# Which unit ignores the shape of the crystal?

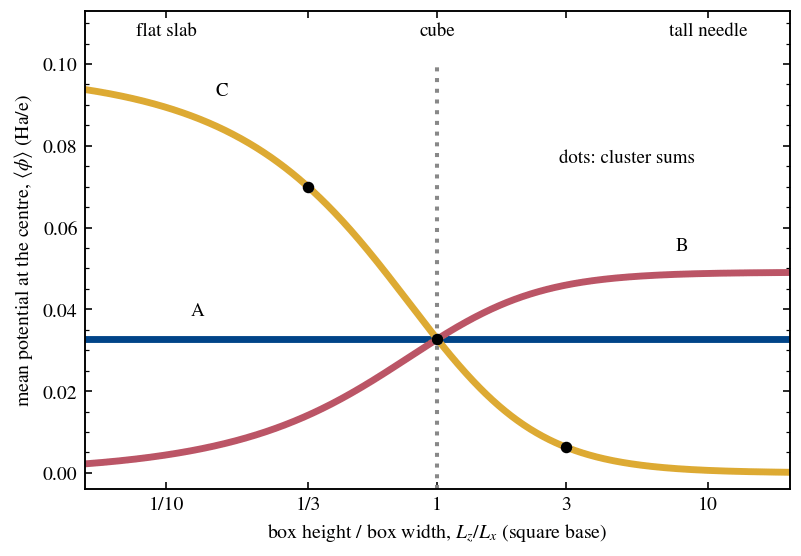

A model crystal is a large rectangular block of identical neutral units on a simple cubic lattice. The figure shows the potential averaged over the central cell, with zero far outside the block. Along each curve only the block's proportions change.

- **Curve C:** each unit is a charge +2 with a charge −1 at 2 bohr above it and another 2 bohr below. The lines are a large-block formula; the dots are direct sums over point charges for this upright unit.
- **Curve B:** the same unit lies along one edge of the square base. Either edge gives this curve.
- **Curve A:** the +2 stays, but the negative charge is arranged differently.

**Which arrangement gives A?**

1. −1/2 at 2 bohr in each of the four sideways directions
2. −1/2 at 2 bohr up, down, left and right
3. −1/3 at 2 bohr in each of the six directions along the block's edges
4. −1 above and −1 below, both moved in to 1 bohr

**Answer: 3.**

Potentials add, so this unit behaves as one third of an upright unit plus one third of each of the two lying ones. Its curve is therefore (C + 2B)/3. Test this at height/width = 1/3: take the height of the dot on C, add twice the height of B directly below it, and divide by three. You land on A. The same sum works at every proportion: what the upright part loses as the block grows taller, the two lying parts gain. The unit needn't be a sphere; equal spread along the three axes is enough here.

**Why the others fail**

- **1** averages two lying units, so it reproduces B, which rises.
- **2** weights B and C equally. It falls from about 0.048 Ha/e at the left edge to about 0.025 at the right, because one sideways direction is missing.
- **4** halves the distance. The potential scales with distance squared, so C shrinks to a quarter of its height but still falls.